When does an impurity in a metal carry a moment? The Anderson criterion in Hartree-Fock theory

A d orbital of an impurity exchanges electrons with its host metal. This guide derives the condition under which the up-spin and down-spin occupations of that orbital can differ. At each "Predict" line, stop and write down your answer before reading on.

1. Premises

Take one impurity orbital d in a macroscopic metal at zero temperature. The Hamiltonian is

H = Σ_kσ ε_k c†_kσ c_kσ + E_d Σ_σ n̂_σ + U n̂_↑ n̂_↓ + Σ_kσ (V_k c†_kσ d_σ + h.c.),

with n̂_σ = d†_σ d_σ and U > 0. Four assumptions complete the model:
(a) The host has a constant density of states ρ_c per spin, in a band from −D to D with D → ∞.
(b) |V_k|² has the constant value V².
(c) The Fermi energy E_F is fixed by the host.
(d) The spins are collinear, so ⟨d†_↑ d_↓⟩ = 0.

Write n_σ = ⟨n̂_σ⟩. A solution with n_↑ ≠ n_↓ is called magnetic.

2. Hartree-Fock levels

Write n̂_σ = n_σ + (n̂_σ − n_σ) and drop the product of the two fluctuations. Then

U n̂_↑ n̂_↓ → U (n_↓ n̂_↑ + n_↑ n̂_↓ − n_↑ n_↓).

Predict: what level does an up electron see?

The factor multiplying n̂_↑ is E_d + U n_↓. In general, with −σ denoting the opposite spin,

E_σ = E_d + U n_−σ.

3. Broadening by the host

The Hamiltonian is now quadratic, so each spin is a one-electron problem. Let a_d and a_k be the amplitudes of the solution of (z − H)|ψ⟩ = |d⟩. They obey

(z − E_σ) a_d − Σ_k V_k* a_k = 1,
(z − ε_k) a_k − V_k a_d = 0.

The second line gives a_k = V_k a_d/(z − ε_k). Inserting this in the first gives

G_σ(z) = a_d = 1/[z − E_σ − Σ_k |V_k|²/(z − ε_k)].

Set z = E + iη with η → 0⁺. The real part of the sum is V²ρ_c ln|(D + E)/(D − E)|, which vanishes as D → ∞. The imaginary part is −V²ρ_c ∫ η dε/[(E − ε)² + η²] = −πV²ρ_c. With

Δ = πV²ρ_c,

the density of states of the orbital, per spin, is

ρ_σ(E) = −(1/π) Im G_σ = (1/π) Δ/[(E − E_σ)² + Δ²].

Here Δ is the half width at half maximum.

4. Self-consistency

Filling this Lorentzian up to E_F gives n_σ = φ(E_σ), where

φ(E) = 1/2 − (1/π) arctan[(E − E_F)/Δ] = (1/π) arccot[(E − E_F)/Δ],

and arccot takes values between 0 and π. Hence

n_σ = (1/π) arccot[(E_d + U n_−σ − E_F)/Δ].

Define f(n) = φ(E_d + U n). The two equations read n_↑ = f(n_↓) and n_↓ = f(n_↑).

Predict: how many nonmagnetic solutions are there?

There is one. The function f decreases, with f(0) > 0 and f(1) < 1, so f(n) = n has a single root n₀ between 0 and 1.

5. The slope that decides

Let u = (E_d + U n − E_F)/Δ and C = U/(πΔ). Differentiation gives

f′(n) = −C/(1 + u²).

At n₀ the self-consistency equation says cot(πn₀) = u, so 1/(1 + u²) = sin²(πn₀). Define λ = −f′(n₀). Then

λ = U ρ_d(E_F) = (U/(πΔ)) sin²(πn₀),

where ρ_d is the density of states per spin in the nonmagnetic solution.

Predict: if n_↓ is lowered slightly from n₀, what must λ be for the response to amplify the change?

A change −δ in n_↓ produces +λδ in n_↑, which in turn produces −λ²δ in n_↓. The change grows under this iteration if λ > 1. The next two steps turn this hint into a proof.

6. If λ > 1, a magnetic solution exists

Let g(n) = f(f(n)). A magnetic solution is a pair n₁ ≠ n₂ with n₂ = f(n₁) and n₁ = f(n₂), so n₁ is a fixed point of g other than n₀.

By the chain rule g′(n₀) = λ². If λ > 1, the difference g(n) − n is negative just below n₀. It is positive at n = 0, because f takes positive values. By continuity it vanishes at some n₁ between 0 and n₀. Since f decreases, n₂ = f(n₁) is larger than n₀, and the pair is magnetic.

7. If a magnetic solution exists, λ > 1

Suppose n₁ < n₂ is a magnetic pair. Then n₀ lies between them: n₁ ≥ n₀ would give n₂ = f(n₁) ≤ n₀ ≤ n₁, a contradiction, and n₂ ≤ n₀ would likewise give n₁ = f(n₂) ≥ n₀ ≥ n₂. So g has the three fixed points n₁ < n₀ < n₂. By the mean value theorem g′ = 1 at a point p between n₁ and n₀, and at a point q between n₀ and n₂.

Predict: which property of g′ would force g′(n₀) > 1?

It suffices that h = 1/√g′ is strictly convex. Then h(p) = h(q) = 1 implies h(n₀) < 1. To check convexity, let

w = [E_d + U f(n) − E_F]/Δ = a − C arctan u, with a = (E_d + U/2 − E_F)/Δ.

The chain rule gives g′ = C²/[(1 + u²)(1 + w²)]. With P = √(1 + u²) and Q = √(1 + w²), this means h = PQ/C. Since u is linear in n, convexity can be tested in u. The required derivatives are

dP/du = u/P, d²P/du² = 1/P³,
dw/du = −C/P², d²w/du² = 2Cu/P⁴,
dQ/du = −Cw/(P²Q),
d²Q/du² = C²/(P⁴Q³) + 2Cuw/(P⁴Q).

In the second derivative of PQ, the cross term 2(dP/du)(dQ/du) = −2Cuw/(P³Q) cancels the last term of P d²Q/du². What remains is

d²(PQ)/du² = Q/P³ + C²/(P³Q³) > 0.

So h is strictly convex, g′(n₀) = λ² > 1, and λ > 1. Together, steps 6 and 7 establish the criterion:

A magnetic solution exists if and only if U ρ_d(E_F) = (U/(πΔ)) sin²(πn₀) > 1.

In the symmetric case E_d + U/2 = E_F, the nonmagnetic occupation is n₀ = 1/2 and the condition becomes U > πΔ. Because sin² does not exceed 1, U > πΔ is necessary for every other level position as well.

8. Five orbitals

Now take five degenerate d orbitals, each coupled to its own host states with the same Δ. Let two electrons cost
U in the same orbital with opposite spins,
U′ in different orbitals with opposite spins,
U′ − J in different orbitals with equal spins,
where U′ ≥ J ≥ 0. Consider solutions in which all five orbitals have the same n_↑ and the same n_↓.

Predict: which of U, U′ and J survive in the splitting of the up and down levels?

Each electron meets one other spin state in its own orbital and four other orbitals, so

E_σ = E_d + (U + 4U′) n_−σ + 4(U′ − J) n_σ.

Put N = n_↑ + n_↓ and m = n_↑ − n_↓. Then

E_↑ = E_d + KN − Im/2, E_↓ = E_d + KN + Im/2,
K = U/2 + 4U′ − 2J, I = U + 4J.

The splitting contains U and J, while U′ enters the common shift.

For a given m, the sum must satisfy N = φ(E_↑) + φ(E_↓). Since K > 0, the right side decreases with N. It is positive at N = 0 and below 2 at N = 2, so there is one solution N(m). Exchanging the spins shows that N(m) is even, hence dN/dm = 0 at m = 0.

The remaining equation is m = M(m), with M(m) = φ(E_↑) − φ(E_↓). At m = 0 each level contributes half of the slope, which gives

M′(0) = I ρ_d(E_F),

with ρ_d per orbital and per spin. If this slope exceeds 1, M(m) > m for small positive m. At m = 1, M(1) < 1 because the occupations lie strictly between 0 and 1. By continuity a root with m > 0 exists. The condition

(U + 4J) ρ_d(E_F) > 1

is therefore sufficient for a magnetic solution.

9. The half-filled shell

Let E_d + K = E_F. Then N = 1 solves the sum equation for every m, and by uniqueness it is the solution. The levels lie at E_F ∓ Im/2, and m = M(m) becomes

m = (2/π) arctan[Im/(2Δ)], or tan(πm/2) = Im/(2Δ).

Predict: when does this have a root between 0 and 1?

The tangent is strictly convex on this interval and vanishes at m = 0, so tan(πm/2)/m rises steadily from π/2 without bound. One positive root exists if I/(2Δ) > π/2, and none otherwise. For the half-filled shell, U + 4J > πΔ is thus both necessary and sufficient among the solutions considered.

10. Illustration: models of Mn in Cu and Mn in Al

Represent Mn in each host by a half-filled five-orbital shell with assumed U = 3 eV and J = 0.6 eV. Let the hosts differ in the assumed half width: Δ = 0.5 eV for the Cu model and Δ = 2 eV for the Al model. Since Δ = πV²ρ_c, this choice makes V²ρ_c larger in the Al model by a factor of 4.

The interaction that drives the splitting is U + 4J = 5.40 eV. The critical half width is (U + 4J)/π = 1.72 eV.

Predict: which model has a moment?

Cu model: (U + 4J)/(πΔ) = 3.44, which is above 1. The root of the tangent equation is m = 0.866. With a spin g factor of 2, the d-shell moment has magnitude 5m μ_B = 4.33 μ_B. The majority level lies 2.34 eV below E_F, and the minority level lies equally far above it.

Al model: (U + 4J)/(πΔ) = 0.859, which is below 1. The tangent equation has no positive root, so m = 0 and the d-shell moment vanishes.

Step 10 can be read from a plot of M(m) = (2/π) arctan[Im/(2Δ)] against the line M = m, with U = 3 eV and J = 0.6 eV held fixed. For the Cu model (Δ = 0.5 eV) the curve starts above the line and crosses it at m = 0.866, while for the Al model (Δ = 2 eV) it lies below the line for every m > 0. The curve for the critical half width Δ = 1.72 eV separates the two cases: it leaves the origin along the line and then falls below it.

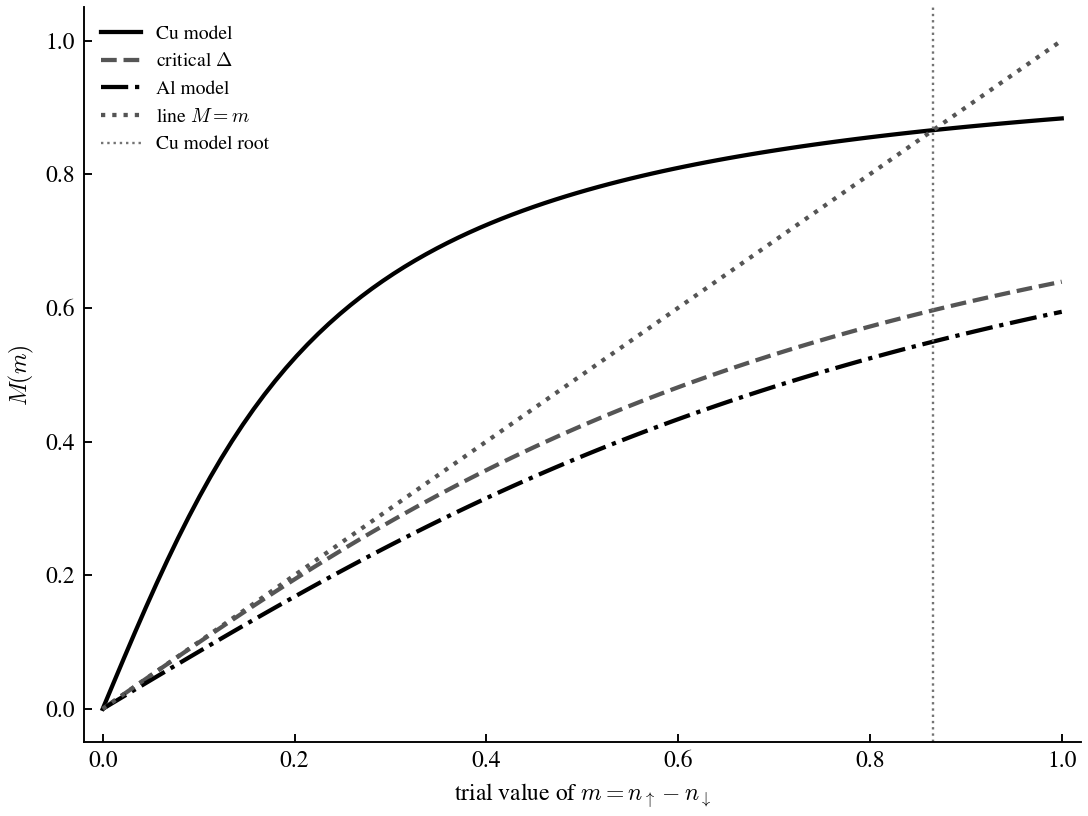

With the same U and J, the assumed change in hybridisation width alone removes the moment. These values and this contrast belong to the two models, since they follow from the assumed parameters.